Buckling of parallel lamellae in a capped, drying film

PROBLEM

A model block copolymer film lies between a rigid substrate at z = 0 and a rigid cap at z = d. It contains n = 20 lamellar periods parallel to the plates. In the swollen film the preferred period is a₀ = 30 nm, and the film is free of layer strain, so that d = na₀. Solvent then leaves. The preferred period falls to a < a₀, while d and n stay fixed.

Treat this loss as an effective layer dilation

δ = d − na,  γ = δ/d = 1 − a/a₀.

The layer modulus is assumed to be B = 2 × 10⁶ J/m³ and the bending modulus K = 1.8 × 10⁻¹¹ J/m. Both are held constant during drying. The layers at the plates are anchored, and the film is wide enough to admit any in-plane wavevector q.

(a) Derive the dilation δ_c at which flat layers become unstable to small undulations, and the wavevector q_c of the first undulation.
(b) Evaluate δ_c, the strain γ_c, the preferred period a_c at threshold and the undulation wavelength Λ_c.
(c) Decide whether flat layers are stable at a = 29.5 nm and at a = 28.5 nm.

SOLUTION

(a) Threshold

Step 1. Layer strain. Describe the layers by a function φ(x,z), with layer j at φ = ja. The local period is then a/|∇φ|. The plates require φ = 0 at z = 0 and φ = na = (1 − γ)d at z = d. Hence

φ = (1 − γ)z − u(x,z),  u(x,0) = u(x,d) = 0.

Flat layers have u = 0. Take the energy per volume as

f = (B/2)(1 − |∇φ|)² + (K/2)(∂²u/∂x²)²,

where the second term is the bending energy to leading order in γ. To second order in u,

1 − |∇φ| = γ + ∂u/∂z − (∂u/∂x)²/[2(1 − γ)].

The minus sign expresses that tilting the layers reduces their dilation.

Step 2. Energy of an undulation. Square the strain and keep terms up to second order in u. The term linear in u is Bγ ∂u/∂z, which integrates to zero because u vanishes at both plates. For γ ≪ 1, replace 1 − γ by 1. The change in energy density relative to flat layers is then, apart from that linear term,

Δf = (B/2)[(∂u/∂z)² − γ(∂u/∂x)²] + (K/2)(∂²u/∂x²)².

Insert the mode u = A sin(mπz/d) cos(qx), with m = 1, 2, 3, … The averages of sin² cos² and cos² cos² over the film are both 1/4, so

⟨Δf⟩ = (A²/8)[B(mπ/d)² − Bγq² + Kq⁴].

Modes with different m or q do not mix at this order. For each q the bracket is smallest at m = 1, so this mode becomes unstable first.

Step 3. Lowest threshold. Define λ = (K/B)^(1/2), which is a length. For m = 1 the bracket vanishes at

γ(q) = (π/d)²/q² + λ²q² = [π/(qd) − λq]² + 2πλ/d.

The square is zero at its smallest, which occurs when π/(qd) = λq. Therefore

γ_c = 2πλ/d,
δ_c = γ_c d = 2π(K/B)^(1/2),
q_c² = π/(λd) = (π/d)(B/K)^(1/2).

Flat layers are unstable when the dilation δ, the excess of the plate spacing over the preferred thickness na, exceeds δ_c. These results hold to leading order in γ, for rigid anchoring and a fixed number of layers.

(b) Numerical values

Plate spacing:
d = 20 × 30 nm = 600 nm

Elastic length:
λ = [(1.8 × 10⁻¹¹ J/m)/(2 × 10⁶ J/m³)]^(1/2) = 3 nm

Critical dilation:
δ_c = 2π × 3 nm = 18.8 nm

Critical strain:
γ_c = (18.8 nm)/(600 nm) = 0.0314

Preferred period at threshold:
a_c = a₀(1 − γ_c) = 29.06 nm

Critical wavevector:
q_c = [π/(3 nm × 600 nm)]^(1/2) = 0.0418 nm⁻¹

Undulation wavelength:
Λ_c = 2π/q_c = 2(πλd)^(1/2) = 150 nm

(c) Two stages of drying

At a = 29.5 nm:
δ = 600 nm − 20 × 29.5 nm = 10 nm.
This is below δ_c. The bracket in ⟨Δf⟩ is positive for every mode, so flat layers are stable against small undulations.

At a = 28.5 nm:
δ = 600 nm − 20 × 28.5 nm = 30 nm.
This exceeds δ_c. The bracket is negative at m = 1 and q = q_c, so flat layers are unstable and buckle.

The dilation dγ(q) at which the m = 1 undulation becomes unstable is plotted against its wavevector q, for d = 600 nm and λ = 3 nm, with horizontal lines at the dilations of the two drying stages. The line for a = 29.5 nm stays below the curve, whereas the line for a = 28.5 nm lies above it over a band of wavevectors around q_c.

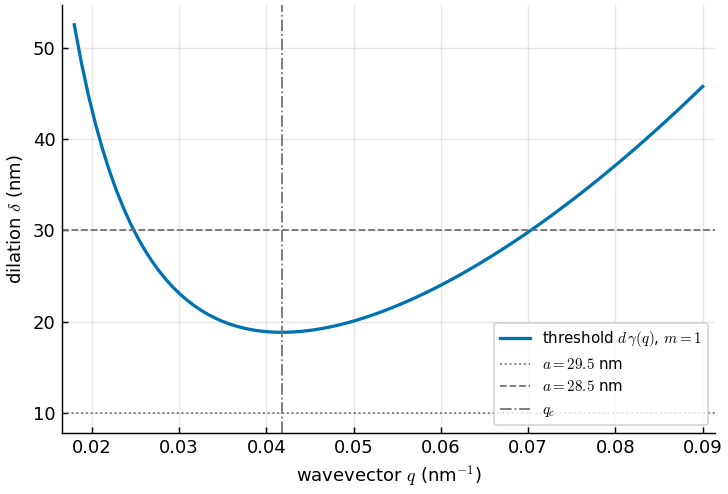

ANSWERS

(a) δ_c = 2π(K/B)^(1/2); q_c² = (π/d)(B/K)^(1/2).
(b) δ_c = 18.8 nm; γ_c = 0.0314; a_c = 29.06 nm; Λ_c = 150 nm.
(c) Stable at a = 29.5 nm; unstable at a = 28.5 nm.